Wiggling of a compressed mandrel line: response to five changes

Question

A long amorphous-carbon mandrel line of width w = 15 nm and height H = 150 nm stands on a rigid substrate, which imposes a compressive mismatch strain ε along it. Treat it as a model with the assumed values E = 100 GPa for Young's modulus, ν = 0.3 for Poisson's ratio and ε = 0.008. Find the stress σc at which it wiggles sideways and the load ratio Λ = σ/σc, where σ is its longitudinal stress. Then predict, by reasoning and by calculation, the effect of each separate change:

(a) The height is raised to 165 nm.
(b) The width is trimmed to 12 nm.
(c) The modulus is raised to 125 GPa, once at fixed σ and once at fixed ε.
(d) Poisson's ratio is lowered to 0.2.
(e) The line is heated by ΔT = 300 K. Its expansion coefficient exceeds the substrate's by an assumed constant Δα = 3.0 × 10⁻⁶ K⁻¹; E, ν, w and H are held fixed.

Premises

The line is an infinitely long, isotropic, linearly elastic Kirchhoff plate (w ≪ H), initially straight, clamped at its base and free at its top. Its prestress is uniform and uniaxial, σ = Eε, with compression counted positive. All results are those of this model.

Threshold

Let x run along the line and y upward from the base. The sideways deflection u obeys

D∇⁴u + σw ∂²u/∂x² = 0, with D = Ew³/[12(1 − ν²)].

Put u = f(η) sin(πx/ℓ), where η = y/H and ℓ is the half-wavelength. With a = πH/ℓ and k = σwH²/(π²D),

f″″ − 2a²f″ + a⁴f = π²ka²f. (1)

Clamping requires f = f′ = 0 at η = 0. Zero moment and zero effective shear force require f″ = νa²f and f‴ = (2 − ν)a²f′ at η = 1. The clamped solution is

f = A(cosh pη − cos sη) + B[sinh pη − (p/s) sin sη],

with p² = πa√k + a² and s² = πa√k − a². Writing P = p² − νa² and S = s² + νa², the top conditions become

A(P cosh p + S cos s) + B[P sinh p + (p/s)S sin s] = 0,
A(pS sinh p − sP sin s) + Bp(S cosh p + P cos s) = 0.

Their determinant vanishes when

2PS + (P² + S²) cosh p cos s + [(s²P² − p²S²)/(ps)] sinh p sin s = 0. (2)

Minimising the lowest root k over a gives, for ν = 0.3, k₀ = 1.28 at ℓ = 1.64 H. The threshold is

σc = k₀π²E(w/H)²/[12(1 − ν²)]. (3)

Here σc = 1.16 GPa, ℓ = 246 nm and σ = 0.800 GPa. The straight state is unstable for Λ > 1; since Λ = 0.691, the line stays straight.

(a) Taller line

Reasoning. The reduced problem (1) contains no dimension of the line, so ℓ scales with H. At given amplitude, the bending energy per area scales as D/H⁴ and the work of the load as σw/H². Hence σc ∝ H⁻² falls, by 2ΔH/H = 20% to first order.

Calculation. Equation (3) gives σc = 0.956 GPa, a fall of 17.4%, and ℓ grows to 270 nm. With Λ = 0.837 the line stays straight. It reaches threshold at a height of 180 nm.

(b) Narrower line

Reasoning. The stiffness D scales as w³ and the driving force σw as w. Hence σc ∝ w² falls, by 2|Δw|/w = 40% to first order, while the threshold half-wavelength is unchanged.

Calculation. Now σc = 0.741 GPa, a fall of 36.0%. With Λ = 1.08 the line wiggles. The threshold is crossed at a width of 12.5 nm.

(c) Stiffer material

Reasoning. Since σc ∝ E, the load ratio falls as 1/E at fixed stress. At fixed strain, σ rises in the same proportion as σc and the modulus cancels.

Calculation. The threshold rises by 25.0% to 1.45 GPa. At fixed σ, Λ = 0.553. At fixed ε, Λ remains 0.691, because the critical strain σc/E = 0.0116 is unchanged. The line stays straight in both cases.

(d) Lower Poisson's ratio

Reasoning. The factor 1/(1 − ν²) falls, but k₀ also depends on ν. Multiplying (1) by f and integrating by parts over 0 ≤ η ≤ 1 gives

k = [∫(f″² + 2a²f′² + a⁴f²) dη − 2νa²f(1)f′(1)]/(π²a²∫f² dη).

By Rayleigh's principle, k₀ is the minimum of this quotient over a and all clamped f. Changes of f and a therefore drop out to first order:

dk₀/dν = −2f(1)f′(1)/(π²∫f² dη).

The top leans toward the side to which it is displaced, f(1)f′(1) > 0, so lowering ν raises k₀ and the two factors compete. The threshold mode gives dk₀/dν = −1.00, and

d ln σc/dν = (1/k₀) dk₀/dν + 2ν/(1 − ν²) = −0.783 + 0.659 = −0.124.

Expect a small rise, 1.2% to first order.

Calculation. Solving (2) again and minimising gives k₀ = 1.37. Then σc = 1.18 GPa, a rise of 1.8%, and Λ = 0.679: the line stays straight. Holding k₀ fixed would predict a fall of 5.2%, the wrong sign.

(e) Heating

Reasoning. The substrate prevents the extra expansion of the line, so the compressive strain grows by ΔαΔT. The threshold (3) is unchanged, and Λ rises by the fraction ΔαΔT/ε.

Calculation. The stress grows by EΔαΔT = 90 MPa, or 11%, giving Λ = 0.769. The line stays straight.

Every curve of the load ratio Λ against width rises as w⁻² when the line is narrowed, and the line wiggles once its curve passes Λ = 1. For the reference line (H = 150 nm, E = 100 GPa, ν = 0.3, ε = 0.008) this happens at 12.5 nm; the greater height (a) moves the crossing to 13.7 nm, heating (e) to 13.2 nm, the lower Poisson's ratio (d) only to 12.4 nm, and the higher modulus (c) at fixed σ to 11.2 nm. All the crossings lie below the original 15 nm, so of the five separate changes only trimming to 12 nm makes the line wiggle.

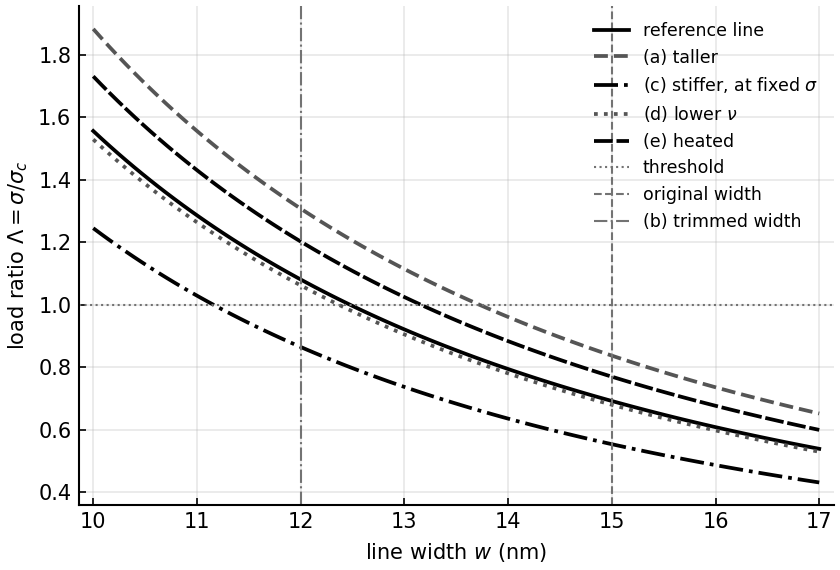

